\section*{Uncertainty of a calculated boundary between silicon nitride and silicon carbide}

\textbf{Conventions.} The reaction is written as
\begin{equation}
\mathrm{Si_3N_4(s)+3\,C(s)\rightleftharpoons 3\,SiC(s)+2\,N_2(g)} .
\end{equation}
Stoichiometric numbers $\nu_i$ are positive for products and negative for reactants, so $\nu_{\mathrm{N_2}}=2$ and $\nu_{\mathrm C}=-3$. All reaction quantities refer to one mole of reaction as written. Nitrogen is an ideal gas with activity $p/p^\circ$, where $p$ is its partial pressure and $p^\circ=1$ bar. Both compounds are pure solids of unit activity, and the carbon activity $a_{\mathrm C}$ is referred to graphite. No other phases compete. The signed error $e$ is defined by
\begin{equation}
\Delta G^\circ_{\rm true}(T)=\Delta G^\circ(T)+e ,
\end{equation}
where $\Delta G^\circ$ is the calculated standard reaction Gibbs energy and $e$ does not depend on temperature.

\subsection*{Problem 1. The calculated boundary}
(a) State the boundary condition and decide which compound is stable on each side at fixed temperature. (b) Find the nitrogen pressure on the boundary at $T_0=1700$ K with graphite present. Use a model reaction with the assumed values $\Delta H^\circ=540$ kJ/mol and $\Delta S^\circ=310$ J/(mol K) at $T_0$.

\textbf{Solution.} (a) The reaction Gibbs energy is
\begin{equation}
\Delta G=\Delta G^\circ(T)+RT\ln Q,\qquad Q=\frac{(p/p^\circ)^2}{a_{\mathrm C}^3}.
\end{equation}
The boundary is $\Delta G=0$. Since $\Delta G$ rises with $p$, a pressure above the boundary gives $\Delta G>0$ and favours the nitride. A pressure below it gives $\Delta G<0$ and favours the carbide.

(b) With $a_{\mathrm C}=1$ the condition becomes
\begin{equation}
\frac{p_0}{p^\circ}=\exp\!\left(-\frac{\Delta G^\circ(T_0)}{2RT_0}\right),\qquad \Delta G^\circ(T_0)=\Delta H^\circ-T_0\Delta S^\circ .
\end{equation}
Here $\Delta G^\circ(T_0)=13$ kJ/mol, and hence $p_0=0.631$ bar. This pressure and the shifts derived from it belong to the model with the assumed enthalpy and entropy.

\subsection*{Problem 2. Shift at fixed temperature}
Find the displacement of the boundary caused by $e$ (a) in nitrogen pressure at fixed carbon activity, and (b) in carbon activity at fixed nitrogen pressure.

\textbf{Solution.} (a) Subtract the calculated boundary condition from the true one at the same $T$:
\begin{equation}
e+RT\,\delta\ln Q=0 .
\end{equation}
If the nitrogen pressure alone changes, $\delta\ln Q=\nu_{\mathrm{N_2}}\,\delta\ln p$. Therefore
\begin{equation}
\delta\ln p=-\frac{e}{\nu_{\mathrm{N_2}}RT},\qquad
|\delta\ln p|=\frac{|e|}{|\nu_{\mathrm{N_2}}|RT}.
\end{equation}
No expansion in $e$ was made, so the formula holds for finite $e$. The pressure is multiplied by $\exp[-e/(\nu_{\mathrm{N_2}}RT)]$.

(b) If the carbon activity alone changes, $\delta\ln Q=-3\,\delta\ln a_{\mathrm C}$, which gives
\begin{equation}
\delta\ln a_{\mathrm C}=\frac{e}{3RT}.
\end{equation}
A positive $e$ makes the carbide harder to form. The boundary then lies at a lower nitrogen pressure or at a higher carbon activity.

\subsection*{Problem 3. Shift at fixed quotient}
Find the displacement of the boundary temperature to first order in $e$ when $Q$ is held fixed. Express it also through $\Delta H^\circ$.

\textbf{Solution.} Let the true boundary lie at $T_0+\delta T$. At constant $p^\circ$ the standard Gibbs energy obeys $d\Delta G^\circ/dT=-\Delta S^\circ$. Expansion of the true condition about $T_0$ gives
\begin{equation}
0=\underbrace{\Delta G^\circ(T_0)+RT_0\ln Q}_{=0}+e-\left(\Delta S^\circ-R\ln Q\right)\delta T ,
\end{equation}
and so
\begin{equation}
\delta T=\frac{e}{\Delta S^\circ-R\ln Q},\qquad
|\delta T|=\frac{|e|}{|\Delta S^\circ-R\ln Q|}.
\end{equation}
On the calculated boundary $R\ln Q=-\Delta G^\circ/T_0=\Delta S^\circ-\Delta H^\circ/T_0$. The denominator is therefore
\begin{equation}
A\equiv\Delta S^\circ-R\ln Q=\frac{\Delta H^\circ}{T_0},\qquad \delta T=\frac{e\,T_0}{\Delta H^\circ}.
\end{equation}
The premise is $\Delta H^\circ\neq0$ at $T_0$. For the model, $A=318$ J/(mol K).

\subsection*{Problem 4. The second-order term}
Let the reaction have a constant heat capacity change $\Delta C_p$. Find the term in $\delta T$ of order $e^2$ at fixed $Q$. Evaluate it for $e=10$ kJ/mol and an assumed $\Delta C_p=20$ J/(mol K).

\textbf{Solution.} With $\Delta H^\circ$ and $\Delta S^\circ$ taken at $T_0$,
\begin{equation}
\Delta G^\circ(T)=\Delta H^\circ+\Delta C_p(T-T_0)-T\left[\Delta S^\circ+\Delta C_p\ln\frac{T}{T_0}\right].
\end{equation}
Its second derivative is $-\Delta C_p/T$, while $RT\ln Q$ is linear in $T$. To second order the true condition is thus
\begin{equation}
e=A\,\delta T+\frac{\Delta C_p}{2T_0}(\delta T)^2 .
\end{equation}
Insert $\delta T=e/A+b\,e^2$ and collect the terms in $e^2$: $Ab+\Delta C_p/(2T_0A^2)=0$. Hence
\begin{equation}
\delta T=\frac{e}{A}-\frac{\Delta C_p\,e^2}{2T_0A^3}+O(e^3).
\end{equation}
The first term is 31.5 K. The second lowers it by 0.018 K, which is less than one thousandth of the first. For $\Delta C_p=0$ the condition is linear in $\delta T$, and $\delta T=e/A$ holds for finite $e$.

\subsection*{Problem 5. Consistency and normalisation}
(a) Show that the two shifts describe the same displaced boundary line. (b) Show that multiplying the reaction equation by a factor $\lambda>0$ leaves both shifts unchanged. (c) State what happens if an error of the same numerical size is quoted per mole of $\mathrm{N_2}$.

\textbf{Solution.} (a) For $a_{\mathrm C}=1$ the calculated line is $\ln(p/p^\circ)=-\Delta G^\circ/(\nu_{\mathrm{N_2}}RT)$. The Gibbs--Helmholtz relation gives its slope,
\begin{equation}
\frac{d\ln p}{dT}=\frac{\Delta H^\circ}{\nu_{\mathrm{N_2}}RT^2}.
\end{equation}
To first order, a line moved by $\delta T$ along the temperature axis is moved by minus the slope times $\delta T$ along the $\ln p$ axis:
\begin{equation}
-\frac{\Delta H^\circ}{\nu_{\mathrm{N_2}}RT_0^2}\,\frac{eT_0}{\Delta H^\circ}=-\frac{e}{\nu_{\mathrm{N_2}}RT_0}.
\end{equation}
This is the shift of Problem 2.

(b) The factor changes $e$, $\Delta S^\circ$, $\ln Q$ and $\nu_{\mathrm{N_2}}$ into $\lambda$ times their values. It cancels in $e/(\Delta S^\circ-R\ln Q)$ and in $e/(\nu_{\mathrm{N_2}}RT)$.

(c) The reaction as written releases two moles of $\mathrm{N_2}$. An error quoted per mole of $\mathrm{N_2}$ must be doubled before it is inserted as $e$, and both first-order shifts double.

\subsection*{Problem 6. The boundary at 1700 K}
The reaction Gibbs energy of the model in Problem 1 is known within $\pm E$, with $E=10$ kJ/mol per mole of reaction as written. Take $\Delta H^\circ$ and $\Delta S^\circ$ as constant and keep graphite present. Find the uncertainty of the boundary (a) in temperature at $p=p_0$ and (b) in nitrogen pressure at $T_0$. (c) State where the stable compound is decided despite the error.

\textbf{Solution.} (a) At fixed $p_0$ and $a_{\mathrm C}=1$ the quotient is fixed, and
\begin{equation}
|\delta T|_{\max}=\frac{E}{\Delta S^\circ-R\ln Q}=31.5\ \mathrm{K}.
\end{equation}
The boundary temperature lies between 1669 K and 1731 K.

(b) At fixed $T_0$,
\begin{equation}
|\delta\ln p|_{\max}=\frac{E}{2RT_0}=0.354 .
\end{equation}
The boundary pressure is uncertain by a factor of 1.42 either way. It lies between $p_-=0.443$ bar and $p_+=0.899$ bar.

(c) At $T_0$ the true reaction Gibbs energy is $e+2RT_0\ln(p/p_0)$ with $|e|\le E$. For $p>p_+$ it is positive for each allowed $e$, and the nitride is stable. For $p<p_-$ it is negative, and the carbide is stable. Between these pressures its sign depends on $e$.

At $p=p_0$ the true reaction Gibbs energy is $e-A(T-T_0)$. The carbide is therefore stable above $T_0+E/A$ and the nitride below $T_0-E/A$, for each allowed $e$. Within this temperature interval the calculation does not decide between the two compounds.

The boundary pressure rises with temperature for each of the three errors $e=-E$, $0$ and $+E$. The curves show the model with graphite present, for constant $\Delta H^\circ=540$ kJ/mol and $\Delta S^\circ=310$ J/(mol K) and with $E=10$ kJ/mol. The nitride is stable above the upper curve and the carbide below the lower one; the band between them is undecided, and its extent along the lines at $T_0$ and $p_0$ gives the pressure and temperature intervals found above.

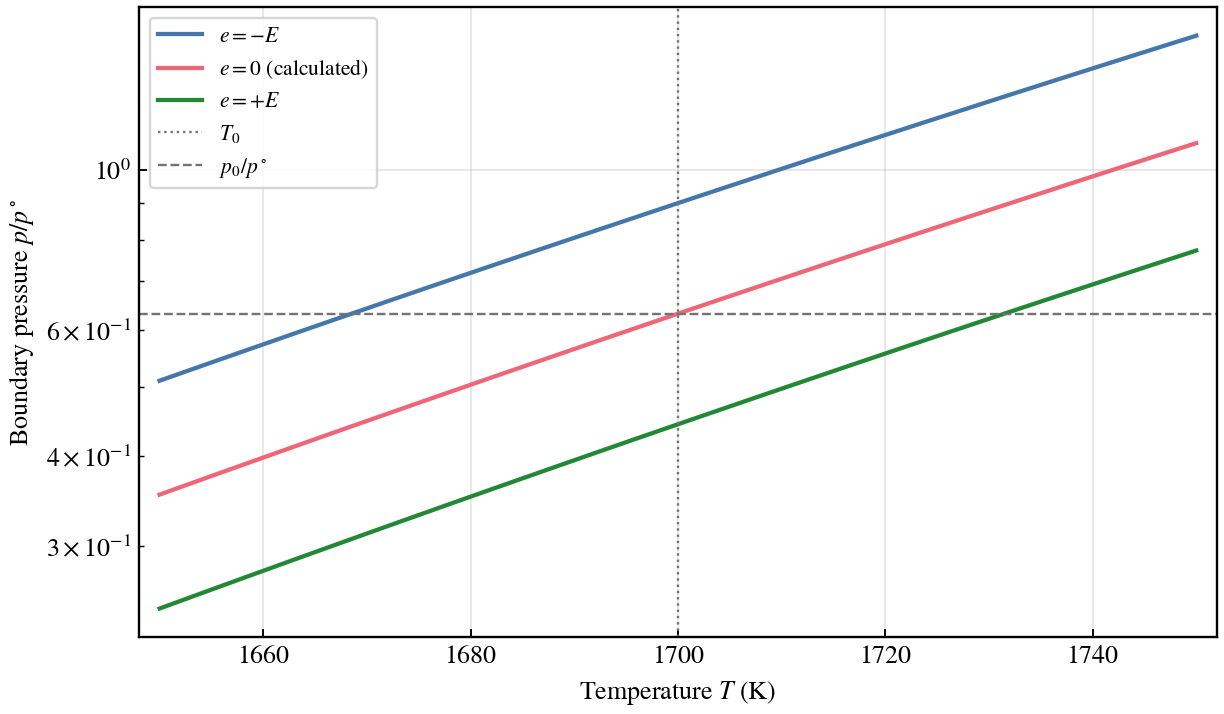

